**Energy limit for closing a small circular dimple**

A shallow circular pit between two bonded wafers can remain open as a void, or the wafers can deform until the faces of the pit touch and bond. Closing costs elastic energy and gains adhesion energy. The balance of the two gives a limiting depth.

**1. Premises and conventions**

(a) The wafers have the same Young modulus E and Poisson ratio ν and are linearly elastic and isotropic. The pit radius R is much smaller than the wafer thickness, so each wafer is modelled as a half-space. No external load acts.

(b) In the stress-free state the surfaces touch for r > R and are separated by the gap

g(r) = H √(1 − r²/R²) for r < R, with H ≪ R.

Boundary conditions are imposed on the plane of the interface, and areas are measured in that plane. The gap may belong to one surface or be shared between both.

(c) W is the work of adhesion: the energy per unit interface area needed to separate bonded faces into two free surfaces. It is constant, and it is gained where the faces touch. Open faces do not attract each other, and gas in the pit exerts no pressure.

(d) The region r > R is bonded in every state compared. The reference state, with energy zero, has the whole pit open and no stress in the wafers.

We write M = E/(1 − ν²). The normal traction t is positive when it pulls a surface towards the other wafer. The closing displacement w(r) is the distance by which the two surfaces approach each other. Complete closure requires w = g everywhere.

**2. Traction needed for a given closing displacement**

The two surfaces carry equal and opposite normal tractions. Since the half-spaces are identical, their deformations are mirror images. Each surface therefore moves by w/2, and the in-plane displacements of facing points agree. Bonded points stay opposite each other without shear traction.

Boussinesq's solution gives the normal surface displacement at distance r from a normal point force P:

u = P/(πMr).

For a distributed traction, u is the convolution of t with 1/(πMr). Define the two-dimensional transform of a radial function by

f̂(k) = ∫ f(r) exp(−i**k**·**r**) d²r = 2π ∫₀^∞ f(r) J₀(kr) r dr.

The transform of 1/r is 2π ∫₀^∞ J₀(kr) dr = 2π/k. The convolution becomes a product, û = 2t̂/(Mk). Setting û = ŵ/2 gives

t̂(k) = (M/4) k ŵ(k).  (1)

The elastic energy of both half-spaces is the work done when the displacement is applied in proportion from zero. Each half-space contributes ½∫ t (w/2) d²r, so that

U[w] = ½ ∫ t w d²r = (M/16π) ∫₀^∞ k² ŵ(k)² dk.  (2)

The second form follows from Parseval's theorem and (1).

**3. Transform of the gap**

A ball of radius R has the chord length 2√(R² − r²) along a line at distance r from its centre. The two-dimensional transform of this chord length is therefore the three-dimensional transform of the ball, taken at a wave vector perpendicular to the chords. The latter is

∫₀^R 4πr² [sin(kr)/(kr)] dr = 4π [sin(kR) − kR cos(kR)]/k³.

Since g = (H/R)√(R² − r²), half of this result times H/R is the transform of the gap:

ĝ(k) = 2πH [sin(kR) − kR cos(kR)]/(R k³).  (3)

**4. Traction in the closed state**

Insert (3) into (1) and invert the transform. With s = kR and ρ = r/R,

t(r) = (1/2π) ∫₀^∞ t̂(k) J₀(kr) k dk
  = (MH/4R) ∫₀^∞ [sin(s)/s − cos(s)] J₀(ρs) ds.  (4)

The oscillating integral is evaluated with a damping factor exp(−εs), where ε > 0 tends to zero at the end. The Laplace transform of the Bessel function gives, for b > 0,

∫₀^∞ exp(−εs) cos(bs) J₀(ρs) ds = Re{1/√[ρ² + (ε + ib)²]}.

The root is the branch with positive real part. As ε → 0, the right side tends to 1/√(ρ² − b²) for b < ρ. For b > ρ the root becomes imaginary and the right side tends to zero.

At b = 1 this supplies the cosine term of (4). Integrating over b from 0 to 1 supplies the sine term, because ∫₀¹ cos(bs) db = sin(s)/s:

∫₀^∞ [sin(s)/s] J₀(ρs) ds = ∫₀^min(1,ρ) db/√(ρ² − b²).

This equals π/2 for ρ < 1 and arcsin(1/ρ) for ρ > 1. The traction follows:

for r < R: t = p, with p = πMH/(8R),  (5)

for r > R: t = (2p/π) [arcsin(R/r) − 1/√(r²/R² − 1)].  (6)

Inside the pit the interface carries a uniform tension p. Outside, put θ = arcsin(R/r). The bracket in (6) is then θ − tan θ, which is negative, so the surrounding interface is in compression.

The displacement at the centre checks the prefactor independently. Boussinesq's solution gives there

u(0) = (2/M) ∫₀^∞ t(r) dr.

The inner region contributes pR to the integral. With r = R/sin θ, the outer region contributes

(2pR/π) ∫₀^(π/2) (θ − tan θ) cos θ/sin²θ dθ = (2pR/π)(1 − π/2).

The sum is 2pR/π. Hence u(0) = 4pR/(πM) = H/2, which is the required displacement of each surface.

**5. Elastic cost of complete closure**

The closing displacement vanishes for r > R, and the traction is uniform where it does not vanish. Equation (2) therefore reduces to U₀ = ½pV, where V is the volume of the pit:

V = 2πH ∫₀^R √(1 − r²/R²) r dr = (2π/3) R²H.

With (5),

U₀ = ½ · [πMH/(8R)] · (2π/3) R²H = π²MH²R/24.  (7)

The quadratic dependence on H comes from linear elasticity. The single factor R arises because the strain is of order H/R and the deformed volume is of order R³.

**6. The energy limit**

Closing the pit bonds the area πR² and gains the adhesion energy

A = πR²W.

The energy of the closed state relative to the open state is U₀ − A. The closed state is favoured when U₀ < A, that is, when

π²MH²R/24 < πR²W.

Solving for H and restoring M = E/(1 − ν²) gives

**H < H_c, H_c = √[24(1 − ν²)WR/(πE)].**  (8)

The limiting depth grows as √R. The limiting aspect ratio H_c/R falls as 1/√R, so a wider pit must be relatively flatter if closure is to be favoured. The wafer thickness does not appear, because under premise (a) the pit radius is the sole lateral length of the elastic problem.

**7. Partly closed states and the energy barrier**

Condition (8) compares two end states. Consider now the states between them in which the pit has closed from its rim inward, leaving an open disc of radius a < R. Let the remaining gap be

δ(r) = (H/R) √(a² − r²) for r < a, and zero elsewhere.

This is a gap of the original form with radius a and central depth Ha/R. By (5), closing it would require the uniform tension πM(Ha/R)/(8a) = p, the same p as before. The displacement w = g − δ therefore produces zero traction for r < a, as free faces require, and it closes the gap for r > a. It is the equilibrium state for the chosen a.

The quadratic form (2) gives its elastic energy:

U(a) = U[g] − ∫ t_g δ d²r + U[δ].

Here t_g is the traction of the completely closed state, equal to p wherever δ is nonzero. The cross term has this form because the bilinear expression belonging to (2) is symmetric in its two displacements. The remaining volume is V_a = (2π/3)a²(Ha/R) = V a³/R³, and U[δ] = ½pV_a. Thus

U(a) = U₀ − pV_a + ½pV_a = U₀(1 − a³/R³).

Let x = a/R and η = U₀/A = H²/H_c². The total energy relative to the open state is

Π(x) = A [η(1 − x³) − (1 − x²)].  (9)

Its derivative is

dΠ/dx = A x(2 − 3ηx).

Closure proceeds from x = 1 to x = 0. Equation (9) then separates three cases:

• H² ≤ (2/3)H_c²: the derivative is positive for 0 < x < 1. The energy falls throughout closure, and there is no barrier.

• (2/3)H_c² < H² < H_c²: the closed state has the lower energy, but a maximum at x_b = 2/(3η) separates it from the open state.

• H² > H_c²: the open state has the lower energy. The closed state is still a local minimum within this family, since Π(x) − Π(0) = Ax²(1 − ηx) is positive for small x.

Where a stationary point exists between the end states, it is a maximum. The lowest energy in the family therefore belongs to an end state, and (8) remains the energy limit when these partly closed states are admitted.

In the second case the barrier seen from the open state is

Π(x_b) = A [η − 1 + 4/(27η²)].  (10)

It vanishes at η = 2/3, where the first case begins. A pit can thus satisfy (8) and still need an energy input before its rim moves inward.

**8. Numerical illustration: a pit between hydrophobic silicon wafers**

Take a pit of radius R = 30 μm and depth H = 6.5 nm between wafers of thickness 775 μm. The ratio of radius to thickness is 0.0387. For the hydrophobic interface we use an assumed work of adhesion W = 0.04 J/m².

The compiled elastic constants of silicon (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. Premise (a) requires an isotropic solid, so the crystal is replaced by the isotropic model with the Voigt averages

κ = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,
G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa.

The isotropic relations then give

E = 9κG/(3κ + G) = 166 GPa,
ν = (3κ − 2G)/[2(3κ + G)] = 0.218,
M = E/(1 − ν²) = 174 GPa.

Equation (8) yields the limiting depth

H_c = √[24WR/(πM)] = 7.26 nm.

The pit is shallower than this, so closure is favoured. Its elastic cost is U₀ = 9.07 × 10⁻¹¹ J, against an adhesion gain A = 1.13 × 10⁻¹⁰ J. In the closed state the interface inside the pit carries the tension p = 14.8 MPa.

The depth below which the barrier disappears is √(2/3) H_c = 5.93 nm. The pit is deeper than that and belongs to the second case, with η = 0.802. Starting from the open state, closure must first reduce the open radius to x_bR = 24.9 μm. The energy there is 3.64 × 10⁻¹² J above that of the open state, and further closure lowers it. These values belong to the isotropic model with the assumed work of adhesion: complete closure has the lower energy, but closure from the rim must cross a barrier.

As the rim moves inward from x = 1 to x = 0, the energy of the shallowest pit falls throughout, that of the pit with H = 6.5 nm first rises over a low barrier and then falls below the open state, and that of the deepest pit ends above the open state. The curves show Π/A from (9) for three pit depths, with R = 30 μm, W = 0.04 J/m² and M = 174 GPa held fixed.

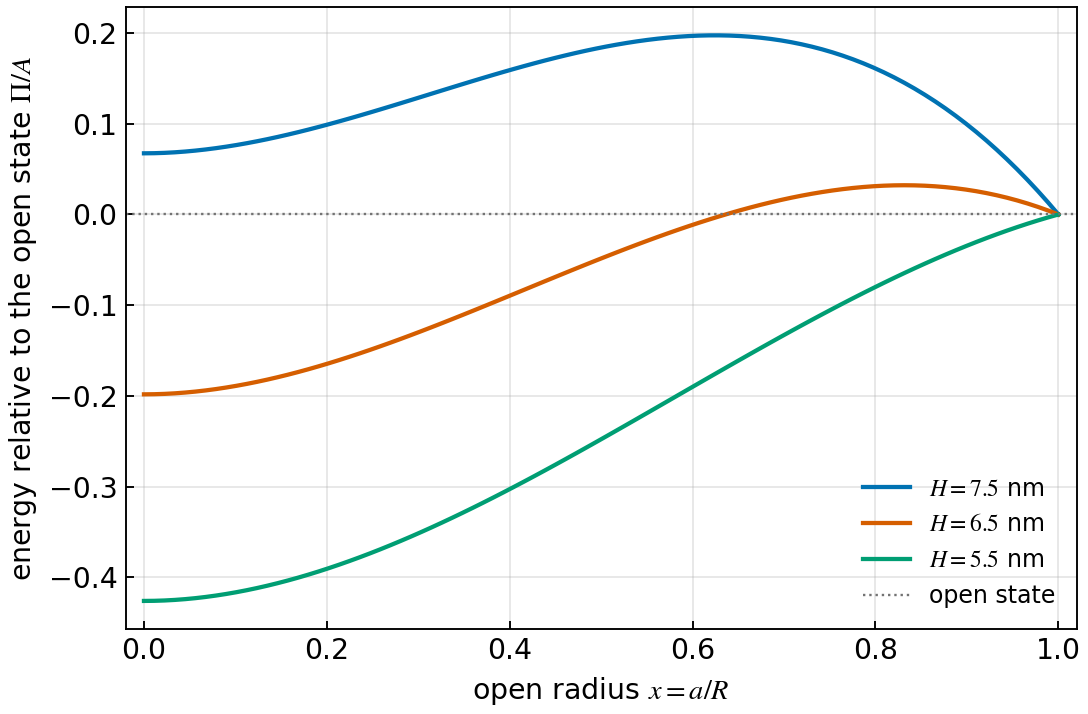

